**Question.** Silicon is doped with boron at 10¹⁷ cm⁻³ and partly compensated, so that holes hop between acceptors. I apply up to 5 T. How does the field's squeezing of the localised states change the dc resistivity, in nearest-neighbour hopping and in Mott's variable-range regime? I would like two independent derivations, and a list of what each one assumes.

---

**Answer.** Let $a$ be the decay length of the amplitude on one acceptor, $N$ the acceptor density, $\theta$ the angle between the hop $\mathbf r$ and the field, and $\lambda^2=\hbar/(eB)$ in SI units ($\hbar c/(eH)$ in Gaussian units). For $a\ll r\ll\lambda^2/a$ the hopping exponent of a pair grows by

$$\delta\xi=\frac{a\,r^3\sin^2\theta}{12\lambda^4}.$$

The resistivity then follows, to first order in $B^2$:

$$\ln\frac{\rho(B)}{\rho(0)}=\frac{B_c}{24\pi}\,\frac{a}{N\lambda^4}\quad\text{(nearest neighbour)},$$

$$\ln\frac{\rho(B)}{\rho(0)}=t_1\left(\frac a\lambda\right)^4\left(\frac{T_0}{T}\right)^{3/4},\quad \frac{3}{4^5}\le t_1\le\frac1{192}\quad\text{(Mott)}.$$

Here $B_c$ is the critical mean number of neighbours within the hopping radius. With the percolation value $B_c=$ 2.735 for randomly placed sites, taken as given, the first coefficient is 0.036.

## Common starting point

Each pair of sites is a resistor proportional to $e^{\xi}$, with

$$\xi=\frac{2r}{a}+\frac{\varepsilon}{k_BT}+\delta\xi .$$

The pair energy $\varepsilon$ is the same for all pairs in the nearest-neighbour regime. Let $\xi_c$ be the smallest cutoff at which resistors with $\xi\le\xi_c$ form an infinite cluster. Then $\ln\rho$ changes by $\delta\xi_c$.

Without a field, nearest-neighbour hopping percolates at a radius $r_c$ given by $\frac{4\pi}{3}Nr_c^3=B_c$.

For Mott hopping, take a constant density of states $g$. Measure $r$ in units of $a\xi/2$ and $\varepsilon$ in units of $k_BT\xi$. The one parameter left is proportional to $g\,k_BT\,a^3\xi^4$, and it has a fixed value at threshold. Hence $\xi_c=(T_0/T)^{1/4}$ with $T_0\propto 1/(g\,k_B\,a^3)$.

With $s=2r/(a\xi_c)$, the field term becomes

$$\delta\xi=K s^3\sin^2\theta,\qquad K=\frac{1}{96}\left(\frac a\lambda\right)^4\xi_c^3 .$$

Pairs at threshold have $0\le s\le1$, because $\varepsilon\ge0$.

## Route 1: decay equation and threshold response

**The exponent.** Put the origin of the symmetric gauge on the acceptor. For an axially symmetric state at energy $-\hbar^2/(2ma^2)$, the Schrödinger equation outside the site, where the site's potential is neglected, is

$$\nabla^2\psi=\left(\frac1{a^2}+\frac{r^2\sin^2\theta}{4\lambda^4}\right)\psi .$$

Set $\psi=e^{-S}$ and drop $\nabla^2S$ against $(\nabla S)^2$, which is the leading order in $a/r$:

$$(\nabla S)^2=\frac1{a^2}+\frac{r^2\sin^2\theta}{4\lambda^4}.$$

Write $S=r/a+S_1$. To first order in $1/\lambda^4$,

$$\frac2a\frac{\partial S_1}{\partial r}=\frac{r^2\sin^2\theta}{4\lambda^4}\quad\Rightarrow\quad S_1=\frac{a\,r^3\sin^2\theta}{24\lambda^4}.$$

The hopping rate contains $|\psi|^2$, so $\delta\xi=2S_1$, as stated.

**Nearest neighbour.** Let $L[f]$ be the first-order change of $\xi_c$ when every pair gains a small $f$. A small change alters the status of pairs near threshold, so $L$ depends on $f$ at $\xi=\xi_c$. It has two further properties:

- The zero-field network is isotropic, so $f$ can be replaced by its average over directions.
- Adding a constant to all $\xi$ adds the same constant to $\xi_c$, so $L[1]=1$.

Here all threshold pairs have $r=r_c$. The directional average of $\sin^2\theta$ is $2/3$, which gives

$$\delta\xi_c=\frac23\,\frac{a\,r_c^3}{12\lambda^4}=\frac{a\,r_c^3}{18\lambda^4}=\frac{B_c}{24\pi}\frac{a}{N\lambda^4}.$$

**Mott.** The same averaging gives $\delta\xi_c=\frac23K\,L[s^3]$. Two facts bound $L[s^3]$.

First, raising the $\xi$ of any pair cannot lower the threshold, so $f\le g$ implies $L[f]\le L[g]$.

Second, $L[s]$ follows from scaling. Multiplying $2r/a$ by $1+\eta$ is the same as dividing $a$ by $1+\eta$. Since $\xi_c\propto a^{-3/4}$, the threshold is multiplied by $(1+\eta)^{3/4}$, so $L[s]=3/4$.

Now use

$$s^3-\frac{27}{16}s+\frac{27}{32}=\left(s-\frac34\right)^2\left(s+\frac32\right)\ge0,\qquad s^3\le s .$$

Applying $L$ gives $27/64\le L[s^3]\le3/4$. Multiplying by $\frac23\cdot\frac1{96}$ gives $3/4^5\le t_1\le1/192$.

## Route 2: imaginary-time propagator and stretched space

**The exponent.** The amplitude away from a short-range site is the Green function $\int_0^\infty dt\,e^{-E_0t/\hbar}\,\mathcal K(\mathbf r,t)$. Here $E_0=\hbar^2/(2ma^2)$, and $\mathcal K$ is the imaginary-time propagator of a charge in a uniform field. With $t=(ma^2/\hbar)\tau$ and $\mathbf r=(\boldsymbol\rho_\perp,z)$, the exponent of the integrand is $-\Phi$:

$$\Phi(\tau)=\frac\tau2+\frac{z^2}{2a^2\tau}+\frac{\rho_\perp^2}{4\lambda^2}\coth\frac{a^2\tau}{2\lambda^2}.$$

For $r\gg a$ the integral is governed by the minimum of $\Phi$. Using $\coth x\simeq 1/x+x/3$,

$$\Phi\simeq\frac\tau2+\frac{r^2}{2a^2\tau}+\frac{\rho_\perp^2a^2\tau}{24\lambda^4}.$$

The first two terms have their minimum $r/a$ at $\tau=r/a$. To first order the last term is evaluated there and adds $a\,r\rho_\perp^2/(24\lambda^4)$. With $\rho_\perp=r\sin\theta$ and the factor 2 from squaring, this is again $\delta\xi$.

**Nearest neighbour.** Write the cutoff as $2R/a$, apart from the constant energy term. Two sites are linked if their separation lies inside the surface

$$r(\theta)=R\,(1-\beta\sin^2\theta),\qquad \beta=\frac{a^2R^2}{24\lambda^4}.$$

To first order in $\beta$ this is a spheroid with semi-axis $R$ along the field and $R(1-\beta)$ across it. Stretch the two transverse coordinates by $1/(1-\beta)$. Every link region becomes a sphere of radius $R$, and the sites remain random with density $N(1-\beta)^2$. The zero-field threshold therefore applies:

$$N(1-\beta)^2R^3=Nr_c^3\quad\Rightarrow\quad R\simeq r_c\left(1+\frac{2\beta}{3}\right).$$

Hence

$$\delta\xi_c=\frac{2(R-r_c)}{a}=\frac{4\beta r_c}{3a}=\frac{a\,r_c^3}{18\lambda^4}.$$

**Mott.** Stretching the transverse coordinates by $1+\eta$ turns $r$ into $r(1+\eta\sin^2\theta)$ to first order. It divides the site density by $(1+\eta)^2$. Since $\xi_c$ varies as the density to the power $-1/4$, it is multiplied by $(1+\eta)^{1/2}$. A gain $K s\sin^2\theta$ therefore raises $\xi_c$ by $K/2$.

The actual gain lies between two gains of this solvable kind:

$$K\left(\frac34s\sin^2\theta-\frac14\right)\le K s^3\sin^2\theta\le K s\sin^2\theta .$$

The left inequality follows from $s^3-\frac34s+\frac14=(s-\frac12)^2(s+1)\ge0$ and $\sin^2\theta\le1$. The threshold shift therefore lies between $K/8$ and $K/2$, so $1/768\le t_1\le1/192$. This route bounds the shift between two multiples of $(a/\lambda)^4(T_0/T)^{3/4}$, with the same upper bound as Route 1. Its lower bound is weaker than that of Route 1.

## Numbers for the doped silicon

Take a model with an assumed $a=$ 1.5 nm and nearest-neighbour hopping. The critical radius is $r_c=$ 18.7 nm, more than ten times $a$.

| $B$ (T) | $\lambda$ (nm) | $\lambda^2/a$ (nm) | $\ln[\rho(B)/\rho(0)]$ |
|---|---|---|---|
| 1 | 25.7 | 439 | 0.00126 |
| 2 | 18.1 | 219 | 0.00502 |
| 5 | 11.5 | 87.8 | 0.0314 |

At 5 T, $r_c$ is less than a quarter of $\lambda^2/a$, and the model's resistivity rises by 3.19 percent. For a transverse pair at $r=r_c$ in this field, minimising the full $\Phi$ gives an increase over $r/a$ of 0.0235. The weak-field term gives 0.0235.

How far beyond 5 T does the weak-field term remain a good approximation for this transverse pair? The plot compares it with the minimum of the full $\Phi$, with $r=r_c=$ 18.7 nm and $a=$ 1.5 nm held fixed. The two are still close at 23.5 T, where $\lambda^2/a$ has shrunk to $r_c$, while at higher fields the weak-field term increasingly overestimates the increase.

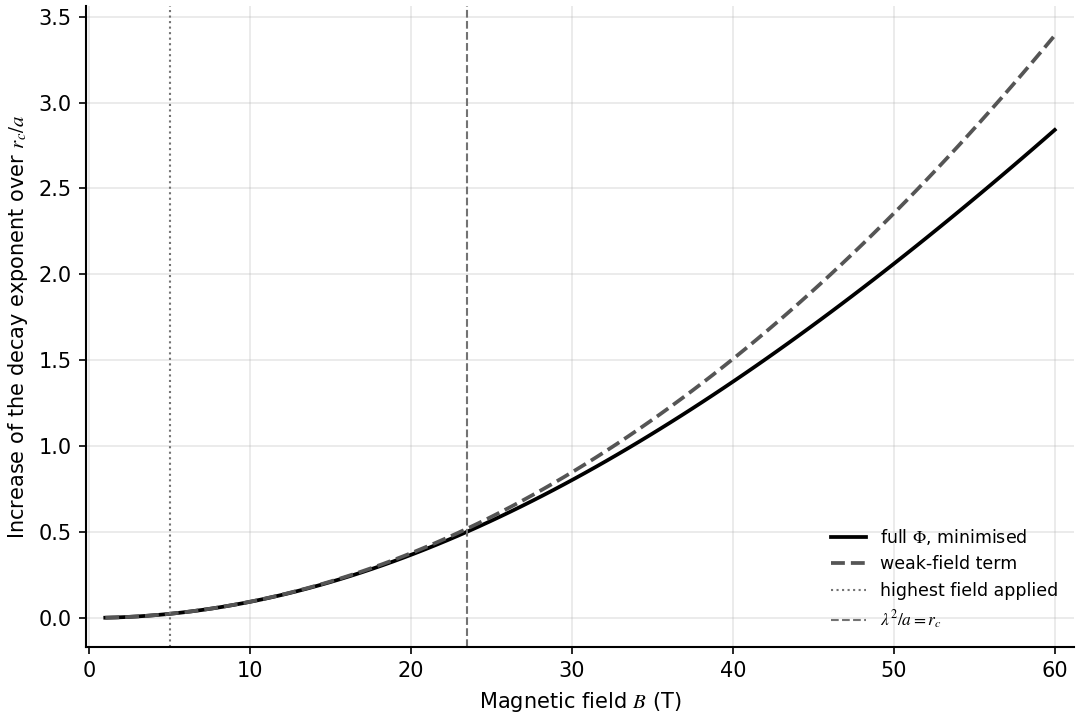

## What each route assumes

**Both routes** assume:

- an isotropic band with a single mass $m$, and a fixed binding energy;
- $a\ll r\ll\lambda^2/a$ for the hops that set the threshold;
- direct tunnelling, without interference from intermediate sites;
- randomly placed sites, and a resistivity whose field dependence comes from $\xi_c$;
- in the Mott case, a constant density of states that the field leaves unchanged.

**Route 1** also assumes that the site's potential can be neglected in the tail, and an axially symmetric state whose logarithm varies smoothly enough to drop $\nabla^2S$. It further assumes that the threshold responds linearly to a small change of the exponents.

**Route 2** also assumes a short-range site, so that the tail is the Green function, and an integral governed by its saddle point. Its percolation step needs no linear-response assumption. It uses the stretching of space, to first order in the distortion, and in the Mott case the ordering of thresholds.